\section*{Cure shrinkage stress in a dicyanate film on a stiff core: why is the final modulus divided by $m+1$?}

\subsection*{Question}

I am modelling a dicyanate dielectric that is cured at constant temperature on a stiff core. It gels at a conversion of 0.50, and I take its volume shrinkage as linear in conversion over the whole cure. After gelation the biaxial modulus rises from zero to its final value as a power $m$ of the conversion gained since the gel point.

My first estimate of the in-plane stress was the final modulus times the linear shrinkage that follows gelation. A colleague divides this by $m+1$. Which is right if each increment of shrinkage adds elastic stress and nothing relaxes? I would like to see it derived in two ways that do not lean on each other, with the assumptions of each.

\subsection*{Answer}

Your colleague is right. With $a$ the conversion, $a_g$ its value at gelation, $s$ the fractional volume shrinkage between $a=0$ and $a=1$, and $M_1$ the biaxial modulus at $a=1$, the stress at full cure is
\begin{equation}
\sigma=\frac{M_1\,s\,(1-a_g)}{3(m+1)} .
\label{result}
\end{equation}

\subsubsection*{Model and conventions}

Tensile stress and extension are positive. The film lies in the $xy$ plane, is bonded to the core, and has a free top face. The core is rigid, so the in-plane strain of the film stays zero. I consider the film away from its edges, where the stress is uniform and equal in $x$ and $y$. Up to gelation the film flows and carries no stress.

The volume of an unconstrained piece is $V=V_0(1-sa)$. Its shrinkage is isotropic, so each linear dimension takes one third of the relative volume change. To first order in $s$ the free linear strain increment is
\begin{equation}
d\varepsilon^{\mathrm f}=\frac{1}{3}\frac{dV}{V}=-\frac{s}{3}\,da .
\label{free}
\end{equation}
The biaxial modulus is $M=E/(1-\nu)$, with Young's modulus $E$ and Poisson's ratio $\nu$. It follows
\begin{equation}
M(a)=M_1\left(\frac{a-a_g}{1-a_g}\right)^{m},\qquad a_g\le a\le 1,\quad m>0 .
\label{modulus}
\end{equation}
Two abbreviations shorten the algebra:
\begin{equation}
\xi=\frac{a-a_g}{1-a_g},\qquad \delta=\frac{s(1-a_g)}{3} .
\label{abbr}
\end{equation}
Here $\xi$ runs from 0 at gelation to 1 at full cure, and $\delta$ is the total free linear shrinkage after gelation.

\subsubsection*{Derivation 1: adding stress increments}

Take Hooke's law between increments, with the moduli that the film has at conversion $a$. The in-plane strain increment is the free part plus the elastic part:
\begin{equation}
d\varepsilon_{xx}=-\frac{s}{3}\,da+\frac{1}{E(a)}\left[d\sigma_{xx}-\nu(a)\,d\sigma_{yy}-\nu(a)\,d\sigma_{zz}\right].
\end{equation}
The core imposes $d\varepsilon_{xx}=0$, the free face imposes $d\sigma_{zz}=0$, and in-plane symmetry gives $d\sigma_{xx}=d\sigma_{yy}=d\sigma$. Hence
\begin{equation}
0=-\frac{s}{3}\,da+\frac{1-\nu(a)}{E(a)}\,d\sigma
\quad\Longrightarrow\quad
d\sigma=M(a)\,\frac{s}{3}\,da .
\label{rate}
\end{equation}
The stress is tensile because the core stretches the film back by the amount it would have shrunk.

The stress is zero at gelation. With $da=(1-a_g)\,d\xi$, the sum of the increments up to a state $\xi$ is
\begin{equation}
\sigma(\xi)=M_1\delta\int_0^{\xi}u^{m}\,du=\frac{M_1\delta}{m+1}\,\xi^{m+1}.
\label{partial}
\end{equation}
Setting $\xi=1$ and inserting $\delta$ gives \eqref{result}. The factor $1/(m+1)$ is the mean of $M/M_1$ over the conversion between gelation and full cure.

\subsubsection*{Derivation 2: energy of networks born at different times}

This route starts from a stored energy and makes no use of the incremental law. Picture the cured film as many elastic networks that occupy the same volume and deform together. The network formed between $\eta$ and $\eta+d\eta$ on the $\xi$ scale contributes the modulus
\begin{equation}
dM=m\,M_1\,\eta^{m-1}\,d\eta .
\label{birth}
\end{equation}
It is unstressed in the shape that the film has when the network forms. From then on, its stress-free shape shrinks with the free shrinkage of the film. All networks have the same constant $\nu$.

\paragraph{Energy of one network.} Let its elastic strain be $e$ in both in-plane directions and $f$ along the normal. With Lam\'e constants $d\lambda$ and $d\mu$, its energy per volume is
\begin{align}
dw&=\tfrac12\,d\lambda\,(2e+f)^2+d\mu\,(2e^2+f^2)\nonumber\\
&=dM\,e^2+\left(\tfrac12\,d\lambda+d\mu\right)\left(f+\frac{2\nu}{1-\nu}\,e\right)^{2}.
\label{square}
\end{align}
The second line follows by completing the square in $f$, with $\lambda=E\nu/[(1+\nu)(1-2\nu)]$ and $\mu=E/[2(1+\nu)]$ applied to the increments. The derivative with respect to $f$ is the normal stress carried by this network:
\begin{equation}
d\sigma_{zz}=(d\lambda+2\,d\mu)\left(f+\frac{2\nu}{1-\nu}\,e\right).
\label{normal}
\end{equation}

\paragraph{The free face.} Let $Z(\xi)$ be the normal strain of the film since gelation. In state $\xi$, the network born at $\eta$ has
\begin{equation}
e=\delta(\xi-\eta),\qquad f=Z(\xi)-Z(\eta)+\delta(\xi-\eta).
\end{equation}
The bracket in \eqref{normal} then equals $G(\xi)-G(\eta)$, where
\begin{equation}
G(\xi)=Z(\xi)+\frac{1+\nu}{1-\nu}\,\delta\,\xi .
\end{equation}
Because $\nu$ is constant, $d\lambda+2\,d\mu$ is a fixed multiple of $dM$. Zero total normal stress in every state therefore requires
\begin{equation}
\int_0^{\xi}\left[G(\xi)-G(\eta)\right]\frac{dM}{d\eta}\,d\eta=0 .
\end{equation}
Differentiation with respect to $\xi$ gives $G'(\xi)\,M(\xi)=0$, since the integrand vanishes at the upper limit. As $M>0$ after gelation, $G$ is constant. Each network is thus free of normal stress by itself, and the square in \eqref{square} vanishes.

\paragraph{Virtual stretch.} At full cure, hold the chemistry fixed and give the film a small virtual strain $\theta$ in both in-plane directions. The normal strain changes by $-2\nu\theta/(1-\nu)$, which keeps every network free of normal stress. The total energy per volume is
\begin{equation}
W(\theta)=\int_0^1\left[\theta+\delta(1-\eta)\right]^2 m\,M_1\,\eta^{m-1}\,d\eta .
\label{energy}
\end{equation}
The in-plane stress does work in two directions, so $dW=2\sigma\,d\theta$. At $\theta=0$ this yields
\begin{align}
\sigma&=\frac12\left.\frac{dW}{d\theta}\right|_{\theta=0}
=m\,M_1\,\delta\int_0^1\eta^{m-1}(1-\eta)\,d\eta\nonumber\\
&=m\,M_1\,\delta\left(\frac1m-\frac1{m+1}\right)=\frac{M_1\delta}{m+1}.
\end{align}
With $\delta=s(1-a_g)/3$ this is again \eqref{result}.

The factor $1-\eta$ shows what your estimate counts too much. A network born at $\eta$ is stretched by the shrinkage that follows its birth, whereas $M_1\delta$ charges every network with all the shrinkage since gelation.

\subsubsection*{Numbers for your film}

The gel point is your 0.50. For the rest I use a model film with an assumed volume shrinkage of 3\,\%, an assumed final biaxial modulus of 4\,GPa and an assumed exponent $m=2$. The results belong to this model.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Linear shrinkage after gelation, $\delta$ & 0.500\,\%\\
Your estimate, $M_1\delta$ & 20\,MPa\\
Stress from \eqref{result} & 6.67\,MPa\\
Conversion at half the final stress & 0.897\\
\hline
\end{tabular}
\end{center}

The last row follows from \eqref{partial}. Setting $\xi^{m+1}=\tfrac12$ gives
\begin{equation}
a_{1/2}=a_g+(1-a_g)\,2^{-1/(m+1)} .
\end{equation}
Half of the stress therefore arises between this conversion and full cure.

Your estimate, extended to partial cure as $M_1\delta\,\xi$, is plotted against the stress from \eqref{partial} for $a_g=0.50$, $s=3\,\%$, $M_1=4$\,GPa and $m=2$. The estimate rises linearly from the gel point, while the stress from \eqref{partial} stays low at first and steepens towards full cure, where it reaches 6.67\,MPa instead of 20\,MPa. The vertical line marks $a_{1/2}$.

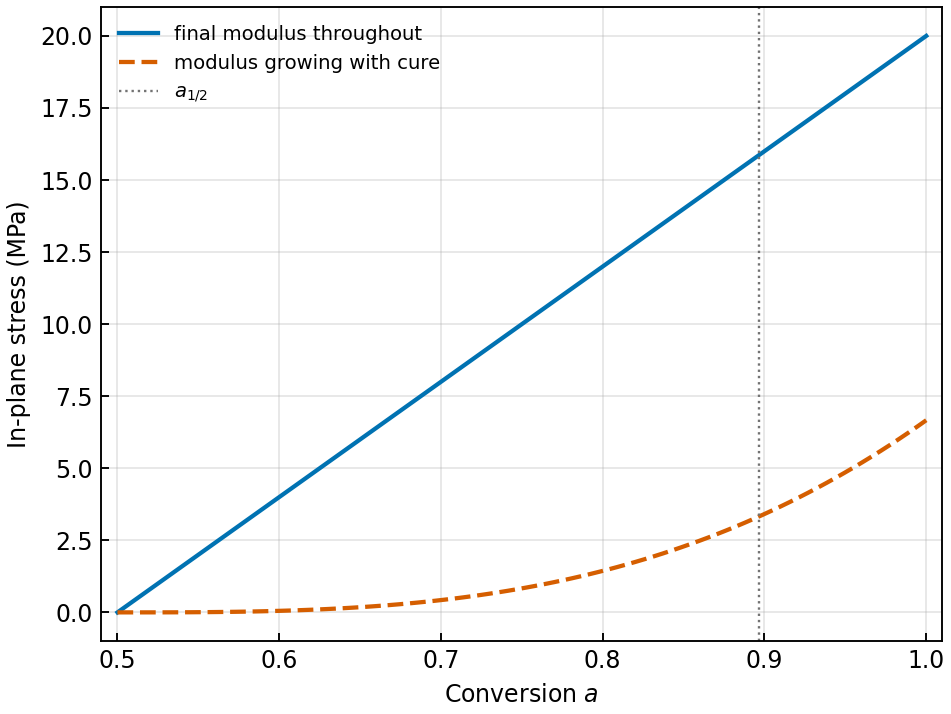

\subsubsection*{What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item The shrinkage is small, isotropic and linear in conversion, and the strains are treated to first order.
\item The film is bonded to a rigid core, has a free top face, and is considered away from its edges.
\item The film carries no stress at gelation, and its modulus then follows \eqref{modulus} up to $a=1$.
\item The temperature is constant, so \eqref{result} contains no thermal stress from cooling.
\end{itemize}

\paragraph{Derivation 1.}
\begin{itemize}
\item The current modulus multiplies the current strain increment. Stiffening alone does not change the stress already present.
\item No relaxation means that \eqref{rate} has no term that lowers the stress at fixed strain and conversion.
\item Poisson's ratio may vary with conversion, because $E$ and $\nu$ enter through $M(a)$ alone.
\item No stored energy and no picture of the network are needed.
\end{itemize}

\paragraph{Derivation 2.}
\begin{itemize}
\item New networks form unstressed in the current shape of the film, and all networks deform together.
\item No relaxation means that every network keeps its moduli, and that its stress-free shape changes by cure shrinkage alone.
\item Poisson's ratio is the same for all networks and constant.
\item The modulus grows with conversion, so that each $dM$ in \eqref{birth} is positive. This is where $m>0$ enters.
\end{itemize}

The two sets of premises meet at one point. Applied to a partly cured film, the second route gives
\begin{equation}
\sigma(\xi)=\delta\int_0^{\xi}(\xi-\eta)\,\frac{dM}{d\eta}\,d\eta,
\qquad
\frac{d\sigma}{d\xi}=\delta\,M(\xi).
\end{equation}
The last expression is \eqref{rate} written in $\xi$. Unstressed birth of new networks thus supplies a mechanism for the incremental law that the first route takes as its premise.